# Deuterium at vacancies in tungsten: effective diffusivity under local trap equilibrium

## Problem

A tungsten contact film holds deuterium (D) on interstitial lattice sites and at vacancies. The film is treated as a model system with these premises:

- The vacancies are immobile and uniformly distributed, and their number is the same at all temperatures considered.
- Each vacancy is one trap site, which holds at most one D atom.
- A trapped D atom does not move. Transport is carried by D on lattice sites.
- The temperature is uniform, and exchange between lattice and traps is fast enough to keep the two populations in local equilibrium.
- D atoms interact only by excluding each other from an occupied site. The vibrational free energies of the two kinds of site are equal.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Density of host atoms | $n_W$ | 6 × 10²⁸ m⁻³ | assumed |
| Lattice sites for D per host atom | $z$ | 6 | assumed |
| Vacancies per host atom | $x_v$ | 10⁻⁴ | given |
| Prefactor of lattice diffusion | $D_0$ | 10⁻⁷ m²/s | assumed |
| Activation energy of lattice diffusion | $E_L$ | 0.3 eV | assumed |
| Binding energy of D to a vacancy | $E_B$ | 1.0 eV | assumed |
| Film thickness | $L$ | 200 nm | given |

The binding energy is positive when the trap site is lower in energy than the lattice site. Concentrations $c_L$ (lattice) and $c_T$ (trapped) are numbers of atoms per volume of film. The site densities are $N_L$ and $N_T$, and the occupancies are $\theta_L=c_L/N_L$ and $\theta_T=c_T/N_T$.

**(a)** Derive the effective diffusivity $D_{\rm eff}$ that links the flux to the gradient of the total concentration $c=c_L+c_T$. Take $\theta_L\ll1$. Give the form for low trap occupancy. (8 marks)

**(b)** The total D content is $f=c/N_T=$ 0.5. Calculate $\theta_T$ and $D_{\rm eff}$ at 450 K, 600 K, 900 K and 1200 K. (7 marks)

**(c)** Derive the apparent activation energy at low trap occupancy. Find the temperature at which trapping halves the diffusivity in this limit. Determine under which condition on $f$ the activation energy tends to $E_L+E_B$ at low temperature, and compare with the results of (b). (8 marks)

**(d)** The film now starts with a uniform content $f=$ 0.001. One face is impermeable, and the other is held at $c=0$. How long does it take at 450 K until a fraction 0.1 of the D is left? Compare with a film without traps. (7 marks)

## Solution

### (a) Effective diffusivity

**Equilibrium between the sites.** Let $n$ D atoms occupy $N$ equivalent sites of energy $\varepsilon$. Their free energy is

$$F=n\varepsilon-k_BT\ln\frac{N!}{n!\,(N-n)!}.$$

With Stirling's formula for large $n$ and $N-n$, and $\theta=n/N$, the chemical potential is

$$\mu=\frac{\partial F}{\partial n}=\varepsilon+k_BT\ln\frac{\theta}{1-\theta}.$$

Local equilibrium requires equal chemical potentials on lattice and trap sites. With $E_B=\varepsilon_L-\varepsilon_T$ this gives

$$\frac{\theta_T}{1-\theta_T}=K\,\frac{\theta_L}{1-\theta_L},\qquad K=e^{E_B/k_BT}.$$

For $\theta_L\ll1$ the denominator on the right is replaced by 1:

$$\frac{\theta_T}{1-\theta_T}=K\theta_L,\qquad \theta_T=\frac{K\theta_L}{1+K\theta_L}.$$

**Flux and conservation.** Lattice atoms alone carry the flux, so

$$J=-D_L\frac{\partial c_L}{\partial x},\qquad D_L=D_0e^{-E_L/k_BT}.$$

The total number of D atoms is conserved:

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.$$

Because $N_T$ and $T$ are uniform, $c_L$ is a function of $c$ alone. The chain rule turns the flux into

$$J=-D_{\rm eff}\frac{\partial c}{\partial x},\qquad D_{\rm eff}=D_L\frac{dc_L}{dc}=\frac{D_L}{1+dc_T/dc_L}.$$

**The derivative.** From the isotherm,

$$\frac{dc_T}{dc_L}=\frac{N_T}{N_L}\,\frac{d\theta_T}{d\theta_L}=\frac{N_T}{N_L}\,\frac{K}{(1+K\theta_L)^2}.$$

Since $1-\theta_T=1/(1+K\theta_L)$, this equals

$$\frac{dc_T}{dc_L}=\frac{N_T}{N_L}\,\frac{\theta_T(1-\theta_T)}{\theta_L}=\frac{c_T(1-\theta_T)}{c_L}.$$

The effective diffusivity is therefore

$$\boxed{D_{\rm eff}=D_L\,\frac{c_L}{c_L+c_T(1-\theta_T)}}$$

With the trapping strength $\alpha=KN_T/N_L$, the same result reads

$$D_{\rm eff}=\frac{D_L}{1+\alpha(1-\theta_T)^2}.$$

For $\theta_T\ll1$ it becomes independent of concentration:

$$D_{\rm eff}\to D_{\rm low}=\frac{D_L}{1+KN_T/N_L}.$$

### (b) Values at fixed total content

**Site densities.**

$N_L=z\,n_W=$ 3.60 × 10²⁹ m⁻³

$N_T=x_v n_W=$ 6.00 × 10²⁴ m⁻³

The total concentration is $c=fN_T=$ 3.00 × 10²⁴ m⁻³. Since $c_L\le c$, the lattice occupancy cannot exceed $c/N_L=$ 8.33 × 10⁻⁶, which satisfies the premise $\theta_L\ll1$.

**Trap occupancy.** The isotherm gives $c_L=N_L\theta_T/[K(1-\theta_T)]$. Division of $c=c_L+c_T$ by $N_T$ yields

$$f=\theta_T+\frac{\theta_T}{\alpha(1-\theta_T)}.$$

Multiplication by $1-\theta_T$ leads to the quadratic equation

$$\theta_T^2-\left(1+f+\frac1\alpha\right)\theta_T+f=0.$$

The left side is $f>0$ at $\theta_T=0$ and $-1/\alpha<0$ at $\theta_T=1$. One root thus lies between 0 and 1, and the other lies above 1. The physical root is the smaller one:

$$\theta_T=\frac12\left[1+f+\frac1\alpha-\sqrt{\left(1+f+\frac1\alpha\right)^2-4f}\,\right].$$

**Worked case, 900 K.**

- Thermal energy: $k_BT=$ 0.07756 eV.
- Equilibrium constant: $K=\exp(E_B/k_BT)=$ 3.98 × 10⁵.
- Trapping strength: $\alpha=KN_T/N_L=$ 6.63.
- Trap occupancy from the quadratic equation: $\theta_T=$ 0.400.
- Lattice diffusivity: $D_L=D_0\exp(-E_L/k_BT)=$ 2.09 × 10⁻⁹ m²/s.
- Denominator: $1+\alpha(1-\theta_T)^2=$ 3.39.
- Effective diffusivity: $D_{\rm eff}=$ 6.16 × 10⁻¹⁰ m²/s.

The same steps give all four cases:

| $T$ (K) | $\alpha$ | $\theta_T$ | $D_L$ (m²/s) | $D_{\rm eff}$ (m²/s) | $D_{\rm eff}/D_L$ |
|---|---|---|---|---|---|
| 450 | 2.64 × 10⁶ | 0.500 | 4.37 × 10⁻¹¹ | 6.62 × 10⁻¹⁷ | 1.52 × 10⁻⁶ |
| 600 | 4180 | 0.500 | 3.02 × 10⁻¹⁰ | 2.88 × 10⁻¹³ | 9.54 × 10⁻⁴ |
| 900 | 6.63 | 0.400 | 2.09 × 10⁻⁹ | 6.16 × 10⁻¹⁰ | 0.295 |
| 1200 | 0.264 | 0.0963 | 5.50 × 10⁻⁹ | 4.52 × 10⁻⁹ | 0.823 |

As the temperature rises, the traps release D, and $D_{\rm eff}$ moves towards $D_L$.

### (c) Apparent activation energy

**Low trap occupancy.** The apparent activation energy is defined by

$$E_{\rm app}=-\frac{\partial\ln D_{\rm eff}}{\partial(1/k_BT)}.$$

Insert $D_{\rm low}=D_0e^{-E_L/k_BT}/(1+\alpha)$. Since $\partial\alpha/\partial(1/k_BT)=E_B\alpha$,

$$E_{\rm app}=E_L+E_B\,\frac{\alpha}{1+\alpha}.$$

For $\alpha\ll1$ this tends to $E_L$, and for $\alpha\gg1$ to $E_L+E_B$.

**Crossover temperature.** The diffusivity is halved where $\alpha=1$, that is, where $K=N_L/N_T$:

$$T_x=\frac{E_B}{k_B\ln(N_L/N_T)}.$$

With the data, $T_x=$ 1050 K. At this temperature $E_{\rm app}=E_L+E_B/2=$ 0.800 eV.

**Low temperature at fixed total content.** Cooling makes $\alpha$ grow without bound, and the trap occupancy then depends on $f$.

*Case $f<1$.* The balance in (b) gives $\theta_T\le f$. Hence the lattice term obeys

$$\frac{\theta_T}{\alpha(1-\theta_T)}\le\frac{f}{\alpha(1-f)}\to0,$$

so $\theta_T\to f$. The effective diffusivity approaches

$$D_{\rm eff}\to\frac{D_0}{(1-f)^2}\,\frac{N_L}{N_T}\,e^{-(E_L+E_B)/k_BT}.$$

The activation energy is $E_L+E_B$ even when the trap occupancy is not low. The occupancy enters through the prefactor.

*Case $f>1$.* There are more D atoms than traps, so $\theta_T\to1$. The balance gives $1-\theta_T\approx1/[\alpha(f-1)]$, hence

$$\alpha(1-\theta_T)^2\approx\frac{1}{\alpha(f-1)^2}\to0.$$

Now $D_{\rm eff}\to D_L$, and the activation energy tends to $E_L$.

The condition sought is therefore $f<1$: fewer D atoms than trap sites, at fixed total content.

On cooling, the effective diffusivity falls steeply for $f=$ 0.5, parallel to the low-occupancy limit $D_{\rm low}$, whereas for $f=2$ it keeps a much gentler slope. The figure shows $D_{\rm eff}$ on a logarithmic scale against $1/T$, with $x_v=$ 10⁻⁴, $E_L=$ 0.3 eV and $E_B=$ 1.0 eV held fixed; the vertical line marks the crossover temperature $T_x$ of the low-occupancy limit.

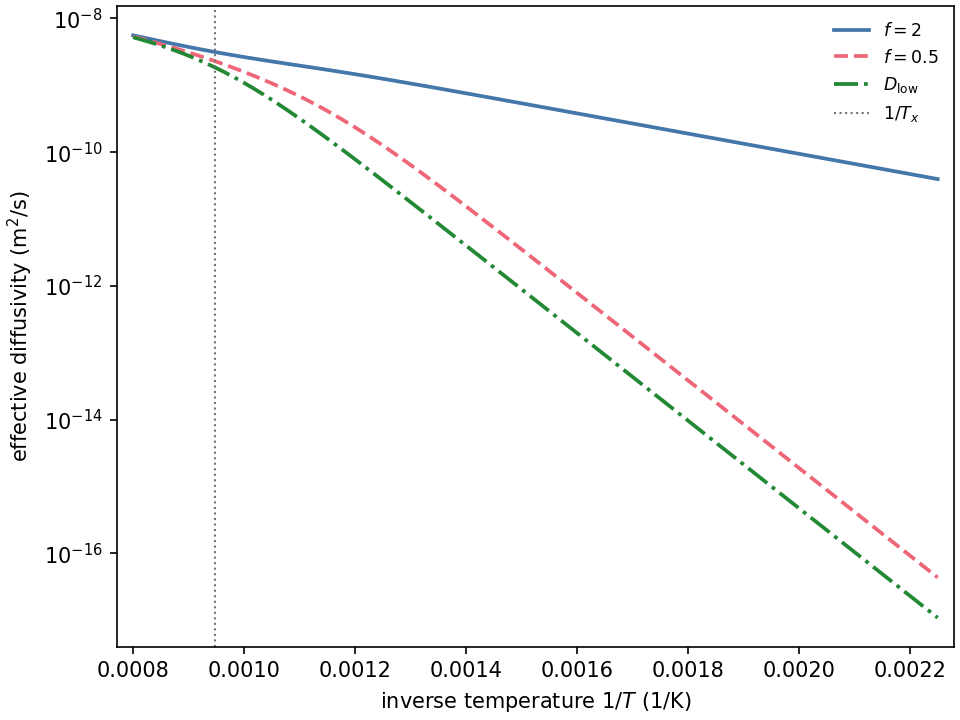

**Comparison with (b).** Between two temperatures $T_a<T_b$ the mean activation energy is

$$\bar E=\frac{k_B\ln[D_{\rm eff}(T_b)/D_{\rm eff}(T_a)]}{1/T_a-1/T_b}.$$

- From 450 K to 600 K: $\bar E=$ 1.300 eV. The limit is $E_L+E_B=$ 1.300 eV.
- From 900 K to 1200 K: $\bar E=$ 0.618 eV, which lies between $E_L$ and $E_L+E_B$.

At 450 K the ratio $D_{\rm eff}/D_{\rm low}$ is 4.00. The low-temperature limit of this ratio is $1/(1-f)^2=$ 4.00.

### (d) Release from the film

**Choice of diffusivity.** From (a),

$$\frac{D_{\rm eff}}{D_{\rm low}}=\frac{1+\alpha}{1+\alpha(1-\theta_T)^2}.$$

At the initial content this ratio exceeds 1 by 0.20 %, and it falls towards 1 as the traps empty. The constant value $D_{\rm low}$ is therefore used. At 450 K,

$D_{\rm low}=D_L/(1+\alpha)=$ 1.65 × 10⁻¹⁷ m²/s.

**Diffusion problem.** Put the impermeable face at $x=0$ and the open face at $x=L$:

$$\frac{\partial c}{\partial t}=D_{\rm low}\frac{\partial^2c}{\partial x^2},\qquad \left.\frac{\partial c}{\partial x}\right|_{x=0}=0,\qquad c(L,t)=0,\qquad c(x,0)=c_0.$$

The modes that meet both boundary conditions are $\cos(q_mx)$ with

$$q_m=\frac{(2m+1)\pi}{2L},\qquad m=0,1,2,\dots$$

Each decays as $\exp(-D_{\rm low}q_m^2t)$. Projection of the uniform initial state gives the coefficients

$$a_m=\frac{2c_0}{L}\int_0^L\cos(q_mx)\,dx=\frac{2c_0(-1)^m}{q_mL}.$$

Integration of the concentration over the film and division by $c_0L$ give the retained fraction:

$$R(t)=\sum_{m=0}^{\infty}\frac{8}{(2m+1)^2\pi^2}\exp\left[-\frac{(2m+1)^2\pi^2D_{\rm low}t}{4L^2}\right].$$

**Time.** Keep the term $m=0$ and solve for $t$:

$$t=\frac{4L^2}{\pi^2D_{\rm low}}\ln\frac{8}{\pi^2R}.$$

The first factor is the decay time of the slowest mode, 980 s. For $R=$ 0.1 the logarithm is 2.09, so

$t=$ 2050 s.

At this time the term $m=1$ is 6.0 × 10⁻⁹ times the term $m=0$. Terms of higher $m$ are smaller still, because both their prefactor and their exponential decrease with $m$. Keeping one term is thus justified.

**Film without traps.** With $N_T=0$ the diffusivity is $D_L$, and the same formula gives $t=$ 7.77 × 10⁻⁴ s. The vacancies lengthen the release by the factor $1+\alpha=$ 2.64 × 10⁶.

### Final results

- $D_{\rm eff}=D_Lc_L/[c_L+c_T(1-\theta_T)]$, with the limit $D_L/(1+KN_T/N_L)$ at low trap occupancy.
- For $f=$ 0.5, the model film has $D_{\rm eff}=$ 6.62 × 10⁻¹⁷ m²/s at 450 K and 4.52 × 10⁻⁹ m²/s at 1200 K.
- The activation energy tends to $E_L+E_B=$ 1.30 eV on cooling at fixed total content with $f<1$.
- At 450 K, the film with initial content $f=$ 0.001 reaches the retained fraction 0.1 after 2050 s.